Dear Ingrid,

For electrons injected from silicon into Al₂O₃ through a triangular barrier, a two-band oxide multiplies the parabolic Fowler–Nordheim slope by 1 − 3φ/(10Eg), to first order in φ/Eg. If the depth in the two-band formula is measured from the emitter Fermi level instead of from the local oxide band edge, the factor comes out as 1 − φ/(2Eg), which is wrong. I set out the wrong derivation first, then the check that exposes it, the faulty line, the mended derivation and the size of the error for a model junction.

CONVENTIONS AND PREMISES

The coordinate x runs from the silicon interface at x = 0 into the oxide. The field in the oxide is uniform, with magnitude F, and q > 0 is the elementary charge. Energies are counted from the emitter Fermi level. The oxide conduction band edge lies at φ when x = 0, and the field pulls it down:

    Ec(x) = φ − qFx.    (1)

The electron tunnels elastically at the emitter Fermi level, so its energy is zero throughout, and it has no transverse wave vector. Image force and oxide charge are left out of the model. The film is thicker than the exit distance φ/(qF), at which Ec reaches zero.

Inside the oxide gap the decay constant κ obeys

    κ² = (2m/ħ²) E (1 − E/Eg),    0 ≤ E ≤ Eg.    (2)

Here E is the depth of the electron below the oxide conduction band edge at the same x, m is the mass at that band edge, and Eg is the gap in the two-band formula. I take 0 < φ < Eg.

The current density is written J = A F² exp(−B/F), with A independent of F. A plot of ln(J/F²) against 1/F then has gradient −B, and I call the positive quantity B the slope. The exponential is the WKB barrier factor exp(−2∫κ dx), hence

    B = 2F ∫ κ dx,    x from 0 to φ/(qF).    (3)

For the parabolic reference the bracket in (2) is replaced by 1 and m is kept. With E = φ − qFx, equation (3) gives

    B₀ = (2/q) (√(2m)/ħ) ∫₀^φ √E dE = 4√(2m) φ^(3/2) / (3qħ).    (4)

I abbreviate u = φ/Eg.

A WRONG ATTEMPT

The following four steps lead to a false result.

W1. The electron stays at the emitter Fermi level all the way through the barrier. The parabolic part of κ² is therefore (2m/ħ²)(φ − qFx).

W2. [wrong] The depth in the two-band bracket is measured from the emitter Fermi level up to the oxide edge at the interface. That distance is φ, so the bracket is 1 − φ/Eg at every x:

    κw² = (2m/ħ²) (φ − qFx) (1 − φ/Eg).

W3. [wrong, inherited] The bracket is constant and leaves the integral:

    Bw = B₀ √(1 − u).

W4. [wrong, inherited] To first order in u,

    Bw = B₀ (1 − u/2).

THE SYMPTOM

Take two emitters on the same oxide at the same field, one with barrier φ and one with barrier φ + dφ. Line the two barriers up at their exit points. They coincide, except that the second has an extra slice next to its emitter. The slice is dφ/(qF) thick, and the electron there lies at depth φ. It adds 2κ(φ) dφ/(qF) to the exponent B/F. Any correct slope must therefore satisfy

    dB/dφ = (2/q) κ(φ) = (dB₀/dφ) √(1 − u).    (5)

To first order, the ratio of dB/dφ to dB₀/dφ has to be 1 − u/2.

Now test W4. Bw is proportional to φ^(3/2) − φ^(5/2)/(2Eg). Its derivative, divided by that of φ^(3/2), is 1 − 5u/6. This differs from the required 1 − u/2 already in first order, so W4 fails.

The unexpanded form W3 fails more visibly. Its derivative is

    dBw/dφ = (dB₀/dφ) (1 − 4u/3) / √(1 − u),

which is negative for 3/4 < u < 1. In that range an added slice of barrier would raise the transmission, although κ is positive in the slice and must lower it. As u approaches 1, Bw even goes to zero, as if a barrier as high as the whole gap did not attenuate at all.

THE FAULTY LINE

The fault is in W2. Equation (2) contains one variable E, and it stands in both factors. W2 puts the local depth φ − qFx into the first factor and the fixed distance φ into the second. The two agree at x = 0 and differ at every other point of the barrier.

The exit point shows what this does. There the local depth goes to zero, the bracket in (2) goes to 1, and κ² approaches 2mE/ħ². W2 gives 2m(1 − φ/Eg)E/ħ² instead. The band-edge mass of the oxide would then depend on the barrier at the emitter, whereas m in (2) belongs to the oxide alone.

THE MENDED DERIVATION

The electron has energy zero and the local edge lies at Ec(x), so the depth is

    E(x) = Ec(x) − 0 = φ − qFx    (6)

in both factors of (2). It falls from φ at the interface to zero at the exit, and dx = −dE/(qF). Equation (3) becomes

    B = (2/q) (√(2m)/ħ) ∫₀^φ √E √(1 − E/Eg) dE.    (7)

The field has dropped out of the integral, so the Fowler–Nordheim plot remains straight under these premises.

For φ well below Eg, the second root is 1 − E/(2Eg) to first order over the whole range of integration. The integral is then

    ∫₀^φ [√E − E^(3/2)/(2Eg)] dE = (2/3) φ^(3/2) − φ^(5/2)/(5Eg).

Dividing by the parabolic value (2/3) φ^(3/2) gives

    B = B₀ [1 − 3φ/(10Eg)].    (8)

The coefficient has a simple reading. The parabolic integrand √E gives the depth a weighted mean of 3φ/5 over the barrier. Half of this mean, divided by Eg, is the correction 3φ/(10Eg). The wrong attempt used the largest depth, φ, in place of the mean.

Result (8) passes the slice test. The derivative of φ^(3/2) − 3φ^(5/2)/(10Eg), divided by that of φ^(3/2), is 1 − u/2, as (5) requires.

The integral in (7) can also be done without expansion. The substitution E = Eg sin²θ leads to

    B/B₀ = [3/(8u^(3/2))] [arcsin √u − (1 − 2u) √(u(1 − u))].    (9)

Its expansion begins 1 − 3u/10 − 3u²/56. The second-order term is negative, in line with √(1 − s) < 1 − s/2 for 0 < s < 1: the first-order slope lies slightly above the full two-band slope at small u.

The plot below shows B/B₀ against u for the correct forms (8) and (9) and the wrong forms W4 and W3; no other parameter enters. The first-order line (8) stays close to (9) at small u and separates from it slowly, while both wrong curves leave with a steeper initial slope. At u = 1 the full result (9) still stands at 0.589, whereas W3 has dropped to zero.

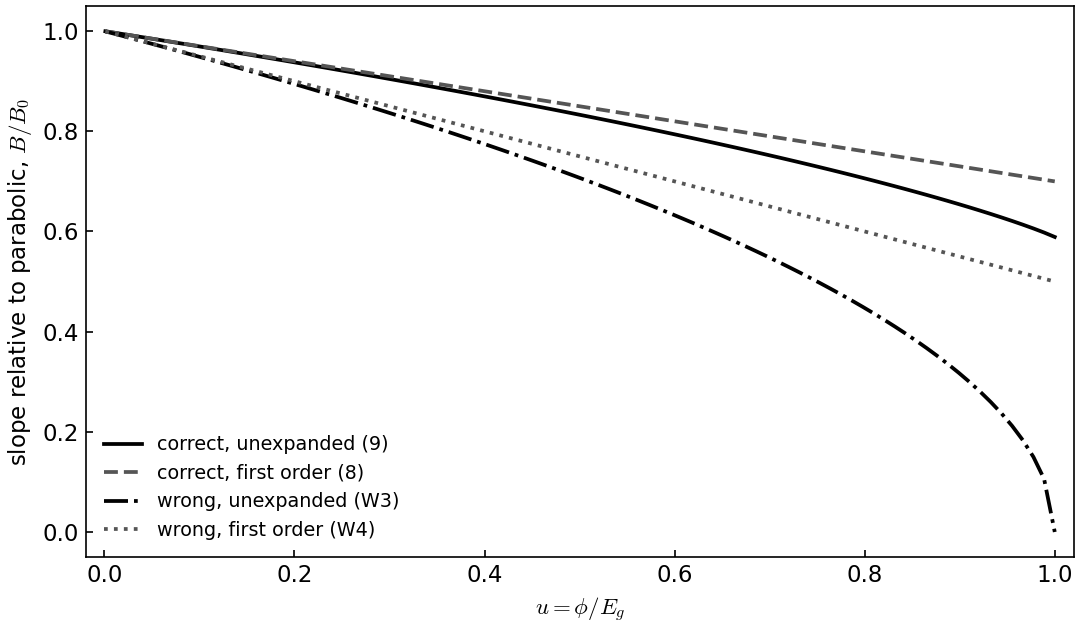

SIZE OF THE ERROR FOR SILICON INTO Al₂O₃

I use a model of the junction with an assumed barrier φ = 2.1 eV, an assumed two-band gap Eg = 7 eV and an assumed band-edge mass m = 0.3 electron masses. The oxide film is 10 nm thick and carries a field of 0.6 V/nm. The numbers below belong to this model.

The ratio u is 0.300, and the electron leaves the barrier after 3.50 nm, inside the film. The parabolic slope is B₀ = 11.4 V/nm.

The decay constants show where the wrong attempt loses attenuation:

    Local depth E    κ from (2), 1/nm    κ from W2, 1/nm
    φ                3.40                3.40
    φ/2              2.65                2.41
    φ/10             1.27                1.08

The slopes follow:

    Correct, first order (8):    factor 0.910,  B = 10.4 V/nm
    Wrong, first order (W4):     factor 0.850,  B = 9.68 V/nm
    Correct, unexpanded (9):     factor 0.905,  B = 10.3 V/nm
    Wrong, unexpanded (W3):      factor 0.837,  B = 9.53 V/nm

In first order the wrong slope is too small by B₀φ/(5Eg), because 1/2 − 3/10 = 1/5. In the model this is 6.59 % of the correct first-order slope.

The slope stands in an exponent, so the barrier factor suffers more. At the stated field the wrong slope makes it too large by

    exp[B₀φ/(5EgF)] = 3.12.

With the unexpanded forms (9) and W3, the corresponding ratio is 3.62. For comparison, dropping the higher orders from the correct result makes the barrier factor too small by a factor of 1.11.

The error also shifts a predicted programming voltage. Equal barrier factors mean equal B/F, so the wrong first-order slope assigns to a field of 0.560 V/nm the barrier factor that the correct one assigns to 0.6 V/nm. Across the film these fields correspond to 5.60 V and 6 V.

Finally, consider a mass taken from your slope with φ and Eg held fixed. Since B is proportional to √m times the correction factor, the inferred mass varies as the inverse square of that factor. Take the correct first-order slope of the model as the reading. Inverting it with (8) returns 0.3 electron masses, and inverting it with W4 returns 0.344. The wrong factor lowers the predicted slope, and the fit compensates with a mass that is too large.

When you evaluate your plot, use (8) for φ well below Eg and (9) for any φ between zero and Eg, with E counted down from the oxide band edge at each x.

Yours,
Jonas